# Kink current and regenerative breakdown in a floating-body p-channel polysilicon transistor

In a p-channel polysilicon thin-film transistor, holes carry the channel current. Impact ionisation near the drain creates electron–hole pairs. The new holes go on to the drain, and the electrons drift back into the body. If the body has no contact, their negative charge lowers its potential, forward-biases the source junction and draws extra holes from the source. These holes ionise in turn. We model this loop, infer its parameters from current readings, and carry the errors of the readings through to each parameter.

## Conventions and premises

The gate voltage is fixed and the device is in a steady state. The voltage $V$ is the source potential minus the drain potential, so it is positive. All currents are magnitudes. The model has four premises.

1. Above a saturation voltage $V_s$, the channel supplies a hole current $I_{ch}$ that does not depend on $V$.
2. The excess voltage $u=V-V_s$ drops across a zone of fixed length $d$ next to the drain, where the field $E=u/d$ is uniform.
3. In this zone, electrons and holes have the same ionisation coefficient, $\alpha=\alpha_\infty\exp(-E_0/E)$, with constants $\alpha_\infty$ and $E_0$. No carriers recombine in the zone, and no electrons enter it from the drain.
4. Each electron that enters the floating body causes $b$ extra holes to reach the zone from the source before that electron recombines. The feedback factor $b$ is a positive constant and contains the whole effect of the body potential on the hole current.

The results below hold where these premises hold, and the inferred values are those of this model device.

## The forward model

### Multiplication in the zone

Let $I_{in}$ be the hole current entering the zone and $I_g$ the electron current leaving it for the body. The multiplication factor $M$ is defined by $I_D=MI_{in}$, where $I_D$ is the drain current. Charge conservation gives $I_D=I_{in}+I_g$, so

$$I_g=(M-1)\,I_{in}.$$

At each position $s$ in the zone, the hole and electron currents add up to the same total, $I_p+I_n=I_D$. Premise 3 then gives $dI_p/ds=\alpha(I_p+I_n)=\alpha I_D$. Integrating over the zone yields $I_g=\alpha d\,I_D$. The generated fraction of the drain current is therefore

$$q\equiv\frac{I_g}{I_D}=1-\frac1M=A\,e^{-U/u},\qquad A=\alpha_\infty d,\quad U=E_0d. \tag{1}$$

A steady state requires $q<1$. Weak ionisation means $q\ll1$.

### Closing the loop

By premise 4, the current entering the zone is the channel current plus the extra injection:

$$I_{in}=I_{ch}+bI_g=I_{ch}+b(M-1)I_{in}.$$

Solving for $I_{in}$ and multiplying by $M$ gives

$$I_D=\frac{M\,I_{ch}}{1-b(M-1)}. \tag{2}$$

The rise of $I_D$ above $I_{ch}$ is the kink current. The product $b(M-1)$ is the loop gain: one hole entering the zone sends $M-1$ electrons to the body, and these bring in $b(M-1)$ further holes. Summing successive round trips gives the geometric series $MI_{ch}\sum_{n\ge0}[b(M-1)]^n$, whose sum is (2) when the loop gain is below one.

As the loop gain approaches one, the current grows without bound. At or above one, the balance has no positive solution. This is regenerative breakdown, and it occurs at a finite multiplication:

$$b(M_{BD}-1)=1,\qquad M_{BD}=1+\frac1b. \tag{3}$$

### What a floating-body curve can determine

Define the excess fraction $y=1-I_{ch}/I_D$. Equation (2) gives

$$y=\frac{M-1+b(M-1)}{M}=(1+b)\,q=C\,e^{-U/u},\qquad C=(1+b)A. \tag{4}$$

The parameters $A$ and $b$ enter (4) only through the combination $C=(1+b)A$. Two devices with the same $I_{ch}$, $V_s$, $U$ and $C$ have the same curve, however differently $C$ is split between ionisation and feedback. Separating $A$ from $b$ therefore needs a second kind of measurement.

The breakdown voltage does not need this separation. Condition (3) is equivalent to $q=1/(1+b)$, that is, to $y=1$. For $C>1$ this is reached at

$$V_{BD}=V_s+\frac{U}{\ln C}. \tag{5}$$

## The data and the problem

The following readings were made for this exercise and are rounded as data are. They belong to the floating-body device.

| Reading $i$ | $V_i$ (V) | Drain current $I_i$ (µA) |
|---|---|---|
| 0 | 4.0 | 20.0 |
| 1 | 7.0 | 21.4 |
| 2 | 8.0 | 24.0 |
| 3 | 9.0 | 30.0 |
| 4 | 10.0 | 42.8 |
| 5 | 11.0 | 84.8 |

Reading 0 is the reference, which we take as $I_{ch}$. We check this choice after the fit. Readings 1 to 5 are the kink readings.

A twin device has the same $A$, $U$ and $V_s$, but its body is tied to the source by a contact that collects all generated electrons. Its body current is thus $I_g$, and it has no extra injection. At $V_T=$ 10.0 V its drain current is $I_T=$ 20.3 µA and its body current is $I_B=$ 0.352 µA. These two readings were also made for the exercise.

Each of the eight currents has an independent relative standard error $\varepsilon=$ 0.5 %, rounding included. The applied voltages are taken as free of error. The saturation voltage is an assumed parameter, $V_s=$ 3.0 V, with an assumed standard error $\sigma_s=$ 0.1 V that is independent of the current errors.

**Problem.** Find $U$, $V_{BD}$, $b$ and $A$, each with its standard error.

## Inversion

### A straight line and its weights

With $x=1/u$, $z=\ln y$ and $c=\ln C$, equation (4) becomes the line

$$z=c-Ux.$$

Each kink reading supplies a point $x_i=1/(V_i-V_s)$, $z_i=\ln(1-I_0/I_i)$. Write $e_j=\delta I_j/I_j$ for the relative error of a current. Differentiating $z_i$ gives

$$\delta z_i=g_i\,(e_i-e_0),\qquad g_i=\frac{I_0}{I_i-I_0}. \tag{6}$$

The factor $g_i$ is large at the foot of the kink, where the excess current is a small difference of two readings. We choose the weights $w_i=1/g_i^2$, which are inversely proportional to the variances of the independent parts $g_ie_i$. The error $e_0$ is shared by all five points and will be propagated separately.

| $i$ | $x_i$ (1/V) | $z_i$ | $g_i$ | $w_i$ |
|---|---|---|---|---|
| 1 | 0.2500 | −2.727 | 14.3 | 0.00490 |
| 2 | 0.2000 | −1.792 | 5 | 0.0400 |
| 3 | 0.1667 | −1.099 | 2 | 0.250 |
| 4 | 0.1429 | −0.6298 | 0.877 | 1.30 |
| 5 | 0.1250 | −0.2690 | 0.309 | 10.5 |

All sums below run over $i=1,\dots,5$. Define

$$W=\sum w_i,\quad \bar x=\frac{\sum w_ix_i}{W},\quad \bar z=\frac{\sum w_iz_i}{W},\quad S=\sum w_i(x_i-\bar x)^2.$$

Minimising $\sum w_i(z_i-c+Ux_i)^2$ with respect to $c$ and $U$ gives

$$U=\sum\lambda_iz_i,\qquad \lambda_i=-\frac{w_i(x_i-\bar x)}{S},\qquad c=\bar z+U\bar x. \tag{7}$$

The fitted line $\hat z(x)=c-Ux$ is therefore linear in the $z_i$:

$$\hat z(x)=\sum k_i(x)\,z_i,\qquad k_i(x)=w_i\left[\frac1W+\frac{(x-\bar x)(x_i-\bar x)}{S}\right]. \tag{8}$$

The data give $W=$ 12.09, $\bar x=$ 0.1281 V⁻¹, $\bar z=$ −0.3310 and $S=$ 0.001035 V⁻². It follows that $U=$ 20.07 V and $C=$ 9.39. Equation (5) then gives $V_{BD}=$ 11.96 V. This lies 0.96 V beyond the last reading, so it relies on the four premises holding over that further interval.

Two checks follow from the fit. By (6), the standard error of $z_i$ is $\sqrt2\,\varepsilon g_i$. Every residual $z_i-\hat z(x_i)$ is smaller than this, the largest ratio being 0.51. Also, the fitted excess fraction at the reference voltage is 1.8 × 10⁻⁸. That is negligible beside $\varepsilon$, so taking $I_0$ as $I_{ch}$ is consistent with the fit.

### Separating feedback from ionisation

The twin measures $q$ directly: $q_T=I_B/I_T=$ 0.0173. At the same voltage, with $x_T=1/(V_T-V_s)$, the fitted excess fraction of the floating device is $e^{\hat z(x_T)}=$ 0.534. Equations (4) and (1) give

$$1+b=\frac{e^{\hat z(x_T)}}{q_T},\qquad A=q_T\,e^{Ux_T}. \tag{9}$$

The results are $b=$ 29.8 and $A=$ 0.305.

## How the errors carry through

We work to first order in the errors, hold the weights fixed, and drop products of an error with a fit residual.

### Errors of the line

An error $\delta V_s$ moves each abscissa by $\delta x_i=x_i^2\,\delta V_s$. In the residual $z_i-c+Ux_i$, this acts like a change of $z_i$ by $Ux_i^2\,\delta V_s$. Adding that change to (6) and inserting the sum in (7) gives

$$\delta U=\sum\lambda_ig_ie_i-\Lambda\,e_0+UP\,\delta V_s, \tag{10}$$

where $\Lambda=\sum\lambda_ig_i$ and $P=\sum\lambda_ix_i^2$.

When the line is evaluated at a fixed applied voltage, its own abscissa also moves, by $x^2\,\delta V_s$. Equation (8) then gives

$$\delta\hat z(x)=\sum k_i(x)\,g_ie_i-K(x)\,e_0+U D(x)\,\delta V_s, \tag{11}$$

where $K(x)=\sum k_i(x)g_i$ and $D(x)=\sum k_i(x)x_i^2-x^2$.

The errors $e_i$, $e_0$ and $\delta V_s$ are independent, so their contributions to the variance add. Using $w_ig_i^2=1$ and $\sum w_i(x_i-\bar x)=0$, we find

$$\sigma_U^2=\varepsilon^2\left[\frac1S+\Lambda^2\right]+U^2P^2\sigma_s^2,$$

$$\sigma_{\hat z}^2(x)=\varepsilon^2\left[\frac1W+\frac{(x-\bar x)^2}{S}+K(x)^2\right]+U^2D(x)^2\sigma_s^2.$$

The terms $\Lambda^2$ and $K^2$ come from the shared reference reading. Its contributions to the five points are summed before they are squared.

### Errors of the parameters

Breakdown is the zero of $\hat z$, and the slope of the line against voltage is $d\hat z/dV=Ux^2$. With $x_{BD}=1/(V_{BD}-V_s)$,

$$\delta V_{BD}=-\frac{\delta\hat z(x_{BD})}{Ux_{BD}^2},\qquad \sigma_{V_{BD}}=\frac{\sigma_{\hat z}(x_{BD})}{Ux_{BD}^2}.$$

The first relation in (9) gives $\delta b=(1+b)[\delta\hat z(x_T)-e_B+e_T]$. The twin's readings do not enter the fit, so

$$\sigma_b=(1+b)\sqrt{\sigma_{\hat z}^2(x_T)+2\varepsilon^2}.$$

The second relation gives $\delta A/A=e_B-e_T+x_T\,\delta U+Ux_T^2\,\delta V_s$. By (10), $\delta U$ also contains $\delta V_s$, so those two terms must be combined before squaring:

$$\left(\frac{\sigma_A}{A}\right)^2=\varepsilon^2\left[2+x_T^2\left(\frac1S+\Lambda^2\right)\right]+U^2x_T^2\,(P+x_T)^2\sigma_s^2.$$

### Error budget

The four middle columns give the standard error due to each source. They add in quadrature to the error in the last column.

| Parameter | Kink readings | Reference | Twin | $V_s$ | Result |
|---|---|---|---|---|---|
| $U$ (V) | 0.16 | 0.24 | 0 | 0.60 | 20.07 ± 0.66 |
| $V_{BD}$ (V) | 0.012 | 0.0071 | 0 | 0.0069 | 11.961 ± 0.015 |
| $b$ | 0.083 | 0.17 | 0.22 | 0.029 | 29.79 ± 0.29 |
| $A$ | 0.0068 | 0.010 | 0.0022 | 0.013 | 0.305 ± 0.018 |

The assumed saturation voltage is the largest source of error in $U$ and in $A$, and the twin is the largest source of error in $b$. For all three, the single reference reading contributes more than the five kink readings together.

The relative error of $V_{BD}$ is less than a tenth of that of $U$. Its weak dependence on $V_s$ follows from (8). The coefficients obey $\sum k_i=1$ and $\sum k_ix_i=x$, so

$$D(x)=\sum k_i(x)\,(x_i-x)^2.$$

The refitted line thus absorbs the constant and linear parts of the shift $x_i^2\,\delta V_s$, and the quadratic part is what remains. Numerically, $\partial V_{BD}/\partial V_s=$ 0.069, whereas $\partial U/\partial V_s=$ −6.0.

## What the inferred parameters imply

At the last kink reading, equation (1) gives $M-1=$ 0.0254, so the ionisation is weak. The loop gain there is nevertheless 0.758, and equation (2) gives a drain current 4.24 times the channel current.

By (3), breakdown occurs at $M_{BD}=$ 1.0336 ± 0.0003, where the error is $\sigma_b/b^2$. Since the inferred $A$ is below one, equation (1) bounds the multiplication at every voltage by $1/(1-A)=$ 1.44. The current of the model's body-tied twin, $MI_{ch}$, therefore stays finite, while that of the floating-body device diverges at $V_{BD}$, where the loop gain reaches one.

The floating-body device and its body-tied twin have the same multiplication but very different drain currents, plotted here with the readings on a logarithmic scale for the inferred $U$, $A$ and $b$, with $I_{ch}=$ 20.0 µA and $V_s=$ 3.0 V. The floating-body curve passes through the kink readings and climbs ever more steeply toward $V_{BD}=$ 11.96 V, just beyond the end of the curves. The twin's curve stays almost flat, exceeding $I_{ch}$ by only 3.4 % at that voltage, so nearly all of the kink current comes from the feedback.

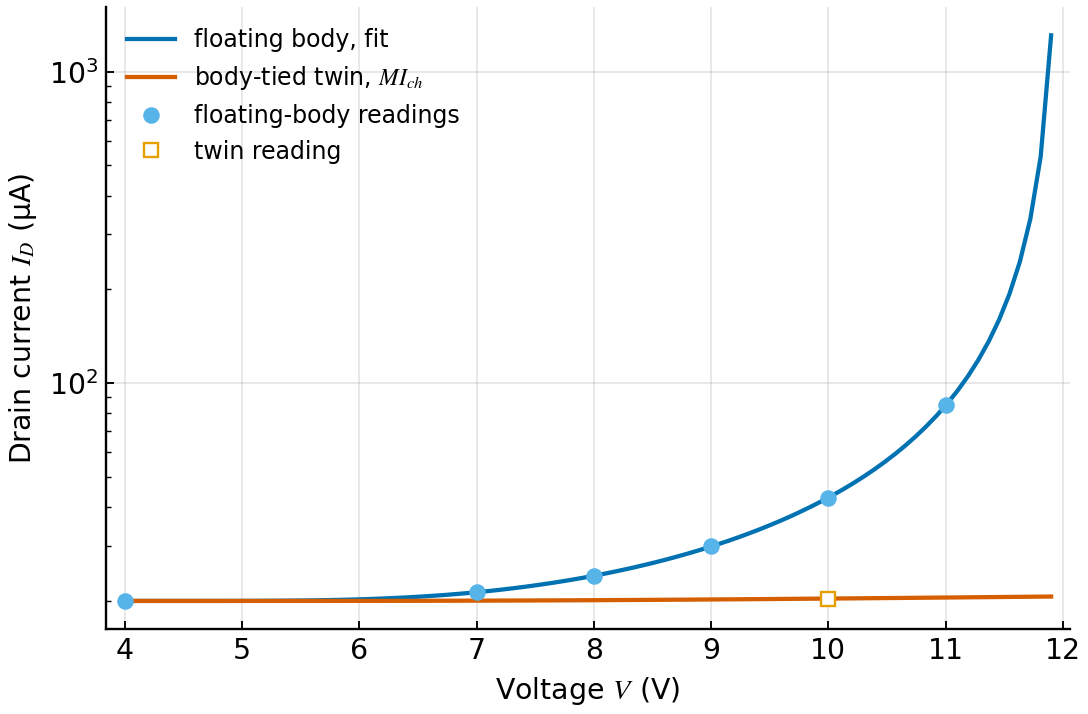

